# Calibrating an optical tweezer from its trap frequencies and heating rate

## Problem

An atom with the mass of $^{87}$Rb, taken as $m$ = 87 amu, is held at the focus of a linearly polarised Gaussian beam of wavelength $\lambda$ = 850 nm. It is modelled as a two-level atom with an assumed resonance wavelength of 780 nm, so all inferred values belong to this model. The data below are made for the exercise. Their uncertainties are independent standard deviations; the mass and wavelengths carry none.

| Quantity | Value |
|---|---|
| Radial frequency $f_r=\omega_r/2\pi$ | 110.0 ± 0.5 kHz |
| Axial frequency $f_z=\omega_z/2\pi$ | 23.4 ± 0.2 kHz |
| Total heating power $H=d\langle E\rangle/dt$, divided by $k_B$ | 7.7 ± 0.4 µK/s |

**(a)** Express the data through the waist $w_0$, the beam power $P$ and the excited-state decay rate $\Gamma$.

**(b)** Infer these parameters and the trap depth $U_0$.

**(c)** Propagate the errors, and explain why the product $\Gamma P$ is better determined than either factor.

Use these premises:

- The detuning $\Delta=\omega_L-\omega_0$ of the laser from resonance is negative. The rotating-wave approximation is made, with $\Gamma,\Omega\ll|\Delta|\ll\omega_0$, where $\Omega$ is the Rabi frequency.
- The excited population decays at the fixed rate $\Gamma=\omega_0^3d^2/(3\pi\varepsilon_0\hbar c^3)$, with $d$ the dipole matrix element along the polarisation.
- The beam is paraxial. The atom moves classically with energy $E\ll U_0$ above the trap bottom, and its internal state follows adiabatically. Gravity and Doppler shifts are omitted.
- Heating comes from photon recoil. An absorbed photon carries momentum $\hbar k$ along the beam axis $z$, with $k=2\pi/\lambda$; an emitted photon carries $\hbar k$ in a direction $\mathbf n$ drawn from the dipole pattern.

## Solution

### (a) Forward model

**Light shift and scattering.** A field of amplitude $\mathcal E$ has intensity $I=\varepsilon_0c\mathcal E^2/2$ and Rabi frequency $\Omega=d\mathcal E/\hbar$. Eliminating $d$ gives $\Omega^2=6\pi c^2\Gamma I/(\hbar\omega_0^3)$. In the rotating frame the Hamiltonian in the basis (ground, excited) is

$$\hbar\begin{pmatrix}0&\Omega/2\\ \Omega/2&-\Delta\end{pmatrix}.$$

To order $\Omega^2$, the eigenstate connected to the ground state has energy $U=\hbar\Omega^2/4\Delta$ and excited population $\Omega^2/4\Delta^2$. Multiplying this population by $\Gamma$ gives the scattering rate $\Gamma_{\rm sc}$, so

$$U=\frac{3\pi c^2}{2\omega_0^3}\frac{\Gamma}{\Delta}I,\qquad \hbar\Gamma_{\rm sc}=\frac{\Gamma}{\Delta}U. \tag{1}$$

Both $U$ and $\Delta$ are negative, so the atom is drawn to the focus and $\Gamma_{\rm sc}>0$.

**Depth and frequencies.** The intensity is

$$I=\frac{2P}{\pi w^2}e^{-2r^2/w^2},\qquad w^2=w_0^2\left(1+\frac{z^2}{z_R^2}\right),\qquad z_R=\frac{\pi w_0^2}{\lambda}.$$

Near the focus $U\simeq-U_0\,(1-2r^2/w_0^2-z^2/z_R^2)$. Comparison with $\tfrac12m(\omega_r^2r^2+\omega_z^2z^2)$ gives

$$U_0=\frac{3c^2\,\Gamma P}{\omega_0^3|\Delta|w_0^2},\qquad \omega_r=\sqrt{\frac{4U_0}{mw_0^2}},\qquad \omega_z=\sqrt{\frac{2U_0}{mz_R^2}}. \tag{2}$$

**Heating.** One scattering event changes the momentum $\mathbf p$ by $\mathbf q=\hbar k(\mathbf e_z-\mathbf n)$ and the energy by $\mathbf p\cdot\mathbf q/m+q^2/2m$. The first term averages to zero over an oscillation. The dipole pattern is even in $\mathbf n$, so $\langle q^2\rangle=2\hbar^2k^2$. With $E_{\rm rec}=\hbar^2k^2/2m$ and the scattering rate taken at the focus, the power summed over the three axes is

$$H=2E_{\rm rec}\Gamma_{\rm sc}=2E_{\rm rec}\frac{\Gamma}{|\Delta|}\frac{U_0}{\hbar}. \tag{3}$$

### (b) Inversion

The depth cancels in the ratio $\omega_r/\omega_z=\sqrt2\,\pi w_0/\lambda$, which fixes the waist. The radial frequency then fixes the depth:

$$w_0=\frac{\lambda}{\sqrt2\,\pi}\frac{f_r}{f_z},\qquad U_0=\frac{m\lambda^2}{2}\frac{f_r^4}{f_z^2}. \tag{4}$$

Equation (3) and the first of equations (2) complete the unique positive solution:

$$\Gamma=\frac{\hbar|\Delta|H}{2E_{\rm rec}U_0},\qquad P=\frac{\omega_0^3|\Delta|w_0^2U_0}{3c^2\Gamma}. \tag{5}$$

The intermediate values are $|\Delta|/2\pi$ = 31.7 THz, $E_{\rm rec}/k_B$ = 152 nK and $\Gamma_{\rm sc}=H/2E_{\rm rec}$ = 25.3 s$^{-1}$. The results, with the uncertainties derived in (c), are:

- $w_0$ = 0.899 ± 0.009 µm
- $U_0/k_B$ = 1.011 ± 0.025 mK
- $\Gamma/2\pi$ = 6.05 ± 0.35 MHz
- $P$ = 3.09 ± 0.27 mW

They give $\Gamma/|\Delta|$ = 1.9 × 10⁻⁷ and, at the focus, $\Omega/|\Delta|$ = 0.0016, consistent with the premise $\Gamma,\Omega\ll|\Delta|$.

### (c) Error propagation

By (4) and (5), each inferred quantity is a power law $Q\propto f_r^{\,a}f_z^{\,b}H^{g}$. To first order in the errors,

$$\frac{\delta Q}{Q}=a\frac{\delta f_r}{f_r}+b\frac{\delta f_z}{f_z}+g\frac{\delta H}{H}.$$

The relative standard deviations of the data are $s_r$ = 0.45 %, $s_z$ = 0.85 % and $s_H$ = 5.2 %. Multiply two such expansions and average. Independence removes the cross terms, leaving the relative covariance and standard deviation

$$C_{QQ'}=aa's_r^2+bb's_z^2+gg's_H^2,\qquad s_Q=\sqrt{C_{QQ}}. \tag{6}$$

| $Q$ | $a$ | $b$ | $g$ | $s_Q$ (%) |
|---|---|---|---|---|
| $w_0$ | 1 | −1 | 0 | 0.97 |
| $U_0$ | 4 | −2 | 0 | 2.5 |
| $\Gamma$ | −4 | 2 | 1 | 5.8 |
| $P$ | 10 | −6 | −1 | 8.6 |
| $\Gamma P$ | 6 | −4 | 0 | 4.4 |

The heating datum supplies most of the variance of $\Gamma$. For $P$, the exponents 10 and −6 amplify the frequency errors: an error-free $H$ would still leave $s_P$ = 6.9 %.

Every exponent of $\Gamma$ has the opposite sign to that of $P$, so their errors are anticorrelated:

$$C_{\Gamma P}=-40s_r^2-12s_z^2-s_H^2.$$

The correlation coefficient is $C_{\Gamma P}/(s_\Gamma s_P)$ = −0.89. The relative variance of the product is $s_\Gamma^2+s_P^2+2C_{\Gamma P}=36s_r^2+16s_z^2$, which gives the tabulated 4.4 %. Treating the factors as independent would overstate this as 10 %.

The cancellation of $s_H$ follows from (2): the trap frequencies depend on $\Gamma$ and $P$ through their product, and so determine it without the heating datum. By (3), $H\propto\Gamma^2P/w_0^2$, so the heating datum separates the two factors, and its error enters them with opposite signs.

The uncertainty of $H/k_B$ is varied in the plot, with the three measured values fixed and the frequency errors held at $s_r$ = 0.45 % and $s_z$ = 0.85 %. The relative errors of $\Gamma$ and $P$ both grow with it, as does the estimate for $\Gamma P$ that ignores their correlation, while the true error of the product stays at 4.4 %. The product is always better determined than $P$, and better than $\Gamma$ once the uncertainty exceeds 0.28 µK/s, as the given 0.4 µK/s does.

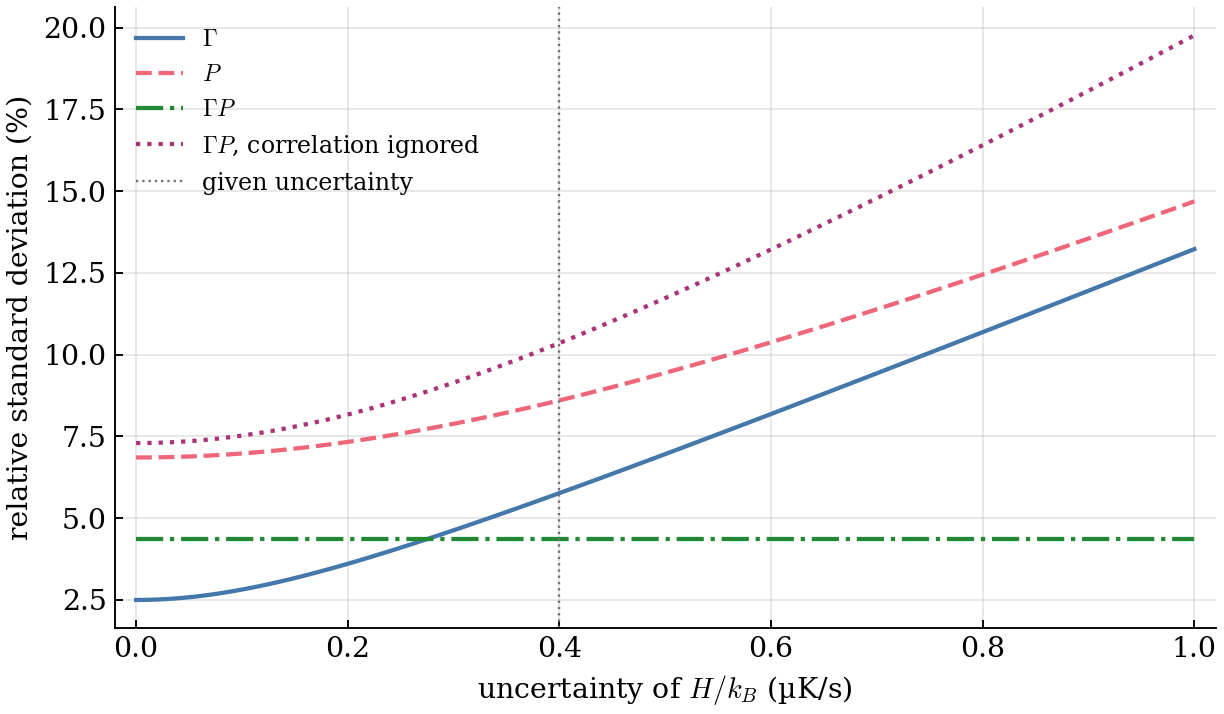

